# Rayleigh scattering loss of a glass fibre

## Statement

A glass of refractive index $n$ carries density fluctuations that were in thermal equilibrium at the fictive temperature $T_f$ and were then frozen in. They remove power from a guided light wave at the rate

$$
\boxed{\;\alpha=\frac{8\pi^3}{3\lambda^4}\,n^8p^2\,k_BT_f\,\beta_T\;}
$$

per unit length, so that $P(z)=P(0)\,e^{-\alpha z}$. The loss in decibels per unit length is

$$
\mathcal A=\frac{10}{\ln 10}\,\alpha ,\qquad \frac{10}{\ln 10}= \text{4.343} .
$$

**Symbols.**

- $\lambda$ is the wavelength in vacuum, $k_0=2\pi/\lambda$, and $k=nk_0$ is the wave number in the glass.
- $\beta_T=\rho^{-1}(\partial\rho/\partial P)_T$ is the isothermal compressibility of the equilibrium liquid at $T_f$.
- $p$ is the photoelastic coefficient for a pure change of density, defined by $\delta(1/n^2)=-p\,\delta\rho/\rho$. In terms of the two photoelastic constants of an isotropic solid, $p=(p_{11}+2p_{12})/3$.
- $n$ and $p$ are taken at the wavelength and temperature of use.

SI units are used, and fields vary in time as $e^{-i\omega t}$.

**Premises.**

1. The glass is isotropic, nonmagnetic, free of absorption and of fixed composition. Core and cladding share the same $n$, $p$, $T_f$ and $\beta_T$ in the calculation of the scattering.
2. The liquid is in equilibrium at $T_f$. On cooling, the pattern of relative density deviations $\eta(\mathbf r)=\delta\rho/\rho$ is retained unchanged. This frozen pattern is the one source of scattering counted.
3. The glass can be divided into cells of volume $v$ that are large enough for macroscopic thermodynamics and small compared with $\lambda^3$. The interface energy between cells is neglected, so that their densities are independent.
4. Density deviations are treated to quadratic order in the free energy, and the scattered field to first order in the permittivity deviation.
5. The guided wave is locally a linearly polarised plane wave. Scattered waves propagate as in uniform glass of index $n$, and all scattered light counts as lost.

## Proof

### Step 1: density fluctuations at the fictive temperature

Let $f(\rho)$ be the Helmholtz free energy per unit volume at temperature $T_f$. A cell exchanges mass with the surrounding liquid, whose chemical potential per unit mass is $\mu$. The probability that the cell has density $\rho'$ is therefore

$$
w(\rho')\propto\exp\left\{-\frac{v\,[f(\rho')-\mu\rho']}{k_BT_f}\right\}.
$$

The exponent is stationary at the equilibrium density $\rho$, where $f'(\rho)=\mu$. With $\rho'=\rho(1+\eta)$, the expansion about this point has no linear term, and to quadratic order

$$
f(\rho')-\mu\rho'=\text{const}+\tfrac12\rho^2f''(\rho)\,\eta^2 .
$$

The coefficient follows from the pressure $P=\rho f'-f$. Differentiation gives $\partial P/\partial\rho=\rho f''$, and hence

$$
\frac1{\beta_T}=\rho\left(\frac{\partial P}{\partial\rho}\right)_T=\rho^2f''(\rho).
$$

The distribution of $\eta$ is thus Gaussian,

$$
w(\eta)\propto\exp\left(-\frac{v\,\eta^2}{2\beta_Tk_BT_f}\right),
$$

with zero mean and variance $\beta_Tk_BT_f/v$. Since different cells $i$ and $j$ are independent,

$$
\langle\eta_i\eta_j\rangle=\frac{k_BT_f\beta_T}{v}\,\delta_{ij}. \tag{1}
$$

By premise 2 the same correlations are present in the cold glass. The temperature in (1) remains $T_f$, and $\beta_T$ remains the compressibility at $T_f$.

### Step 2: from density to permittivity

In an isotropic solid, strain changes the inverse relative permittivity. For normal strains $S_1,S_2,S_3$ along the axes, its first diagonal component changes by

$$
\delta(1/\varepsilon)_1=p_{11}S_1+p_{12}(S_2+S_3).
$$

A pure dilation has $S_1=S_2=S_3=-\eta/3$, because the relative volume change is $-\eta$ to first order. All three diagonal components then change equally:

$$
\delta(1/\varepsilon)=-\frac{p_{11}+2p_{12}}3\,\eta=-p\,\eta .
$$

The frozen density deviations are taken to act on the permittivity through this same coefficient. Since $\delta(1/\varepsilon)=-\delta\varepsilon/\varepsilon^2$ and $\varepsilon=n^2$,

$$
\delta\varepsilon=n^4p\,\eta. \tag{2}
$$

### Step 3: the scattered field

Maxwell's equations with relative permittivity $n^2+\delta\varepsilon(\mathbf r)$ give

$$
\nabla\times\nabla\times\mathbf E-k^2\mathbf E=k_0^2\,\delta\varepsilon\,\mathbf E .
$$

Let the incident wave be $\mathbf E_0(\mathbf r)=E_0\mathbf e\,e^{i\mathbf k_i\cdot\mathbf r}$, with a real unit vector $\mathbf e\perp\mathbf k_i$ and $|\mathbf k_i|=k$. It solves the equation without the right-hand side. To first order in $\delta\varepsilon$, the scattered field $\mathbf E_s$ obeys

$$
\nabla\times\nabla\times\mathbf E_s-k^2\mathbf E_s=\mathbf J,\qquad \mathbf J=k_0^2\,\delta\varepsilon\,\mathbf E_0 .
$$

The divergence of this equation is $-k^2\nabla\cdot\mathbf E_s=\nabla\cdot\mathbf J$. Inserting it into $\nabla\times\nabla\times\mathbf E_s=\nabla(\nabla\cdot\mathbf E_s)-\nabla^2\mathbf E_s$ yields

$$
-(\nabla^2+k^2)\mathbf E_s=\mathbf J+\frac1{k^2}\nabla(\nabla\cdot\mathbf J).
$$

The outgoing solution of $-(\nabla^2+k^2)G=\delta(\mathbf r)$ is $G=e^{ikr}/(4\pi r)$. Therefore

$$
\mathbf E_s(\mathbf r)=\left(1+\frac1{k^2}\nabla\nabla\cdot\right)\int\frac{e^{ik|\mathbf r-\mathbf r'|}}{4\pi|\mathbf r-\mathbf r'|}\,\mathbf J(\mathbf r')\,d^3r' .
$$

Far from the scattering volume, $|\mathbf r-\mathbf r'|$ may be replaced by $r-\hat{\mathbf r}\cdot\mathbf r'$ in the phase and by $r$ in the denominator. To leading order in $1/r$, each $\nabla$ then becomes $ik\hat{\mathbf r}$. With $\mathbf q=k\hat{\mathbf r}-\mathbf k_i$ the result is

$$
\mathbf E_s=\frac{k_0^2E_0}{4\pi}\,\frac{e^{ikr}}r\,\bigl[\mathbf e-\hat{\mathbf r}(\hat{\mathbf r}\cdot\mathbf e)\bigr]\int\delta\varepsilon(\mathbf r')\,e^{-i\mathbf q\cdot\mathbf r'}d^3r'. \tag{3}
$$

The squared length of the bracket is $1-(\hat{\mathbf r}\cdot\mathbf e)^2=\sin^2\psi$, where $\psi$ is the angle between the direction of observation and the incident polarisation.

### Step 4: average over the frozen pattern

The phase $\mathbf q\cdot\mathbf r'$ is nearly constant within a cell by premise 3. The integral in (3) becomes a sum over cells, and (1) and (2) give for a scattering volume $V$

$$
\left\langle\Bigl|\sum_i v\,\delta\varepsilon_i\,e^{-i\mathbf q\cdot\mathbf r_i}\Bigr|^2\right\rangle
=\sum_i v^2n^8p^2\frac{k_BT_f\beta_T}{v}
=V\,n^8p^2k_BT_f\beta_T .
$$

The terms with $i\ne j$ vanish, and the phase factors of the remaining terms have modulus one. The cell volume has dropped out.

Incident and scattered waves travel in the same medium, and each has intensity $\tfrac12n\varepsilon_0c|\mathbf E|^2$. The common prefactor cancels when the scattered intensity is divided by the incident intensity $I_0$. The mean power scattered per unit solid angle is

$$
\frac{dP_s}{d\Omega}=r^2I_s=I_0V\,\frac{k_0^4}{16\pi^2}\,n^8p^2k_BT_f\beta_T\,\sin^2\psi. \tag{4}
$$

For unpolarised incident light, averaging over the directions of $\mathbf e$ replaces $\sin^2\psi$ by $(1+\cos^2\theta)/2$, where $\theta$ is the scattering angle. This factor is unchanged by $\theta\to\pi-\theta$, so the forward and backward hemispheres receive equal powers.

### Step 5: total scattered power

With the polar axis along $\mathbf e$,

$$
\int\sin^2\psi\,d\Omega=2\pi\int_0^\pi\sin^3\psi\,d\psi=\frac{8\pi}3 .
$$

Integration of (4) and the substitution $k_0=2\pi/\lambda$ give

$$
\frac{P_s}{I_0V}=\frac{k_0^4}{6\pi}\,n^8p^2k_BT_f\beta_T
=\frac{8\pi^3}{3\lambda^4}\,n^8p^2k_BT_f\beta_T=\alpha .
$$

### Step 6: attenuation along the fibre

The cells scatter independently, so a cell at a point of local intensity $I(x,y)$ contributes $\alpha Iv$ to the mean scattered power. A fibre section of length $dz$ scatters

$$
dP_s=\alpha\,dz\int I(x,y)\,dx\,dy=\alpha P\,dz .
$$

The glass does not absorb, so energy conservation requires the guided power to fall by this amount: $dP/dz=-\alpha P$. Its solution is $P(z)=P(0)e^{-\alpha z}$. The loss in decibels per unit length is

$$
\mathcal A=\frac{10}{z}\log_{10}\frac{P(0)}{P(z)}=\frac{10}{\ln10}\,\alpha .
$$

This completes the proof. $\blacksquare$

## Consequence for annealing

Suppose annealing lowers the fictive temperature from $T_{f1}$ to $T_{f2}$ while $n$ and $p$ stay the same. At a fixed wavelength,

$$
\frac{\alpha_2}{\alpha_1}=\frac{T_{f2}\,\beta_T(T_{f2})}{T_{f1}\,\beta_T(T_{f1})}.
$$

If $\beta_T$ is also the same at both temperatures, the loss falls in proportion to $T_f$.

## Numerical illustration

Consider a model silica fibre at a vacuum wavelength of 1550 nm. Annealing lowers its fictive temperature from 1750 K to 1350 K, with the structure reaching equilibrium at the lower temperature before it freezes. The assumed parameters of the model are $n=$ 1.45, $p=$ 0.2 and $\beta_T=$ 7 × 10⁻¹¹ Pa$^{-1}$, each taken to be the same before and after annealing.

| Quantity | Before annealing | After annealing |
|---|---:|---:|
| $T_f$ (K) | 1750 | 1350 |
| $k_BT_f\beta_T$ (m³) | 1.69 × 10⁻³⁰ | 1.30 × 10⁻³⁰ |
| $\alpha$ (km⁻¹) | 0.0189 | 0.0146 |
| $\mathcal A$ (dB/km) | 0.0822 | 0.0634 |

The cell picture can be checked for cubes of edge 10 nm. The largest scattering wave number is $2k=4\pi n/\lambda$, reached in backscattering, and its product with the edge is 0.118. The root-mean-square relative density deviation of a cell before annealing is 0.00130. Both numbers are below $1/5$.

Annealing leaves a fraction $T_{f2}/T_{f1}=$ 0.771 of the original scattering loss. Over a fibre of length 100 km, the model's loss falls from 8.22 dB to 6.34 dB, a saving of 1.88 dB.

The plot below shows the model's loss $\mathcal A$ against the vacuum wavelength for $T_f=$ 1750 K before and 1350 K after annealing, with $n=$ 1.45, $p=$ 0.2 and $\beta_T=$ 7 × 10⁻¹¹ Pa$^{-1}$ held fixed at all wavelengths. Both curves fall steeply, as $\lambda^{-4}$, and annealing lowers the loss by the same fraction everywhere, so the saving in dB/km is largest at short wavelengths.

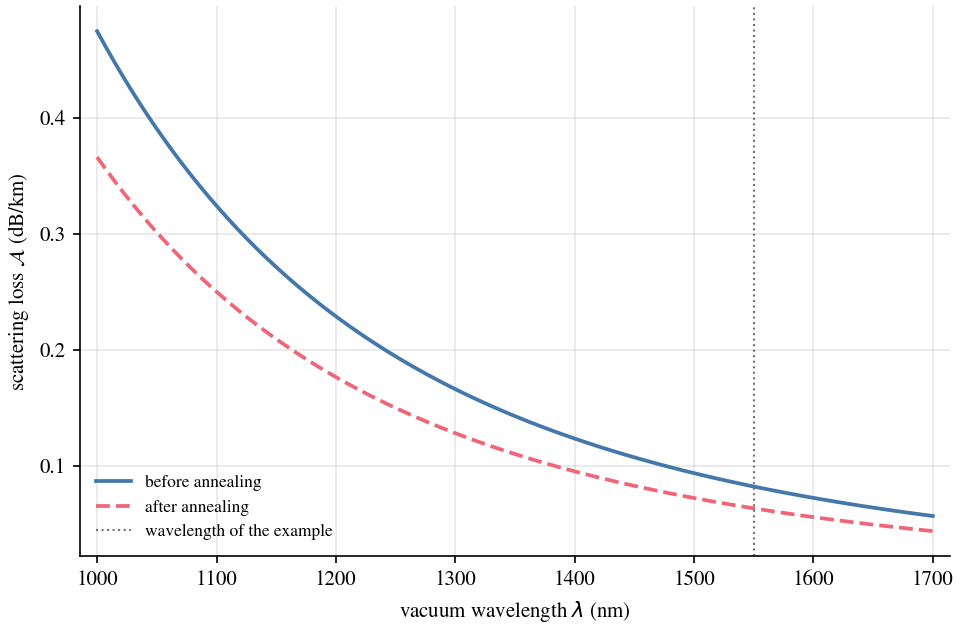

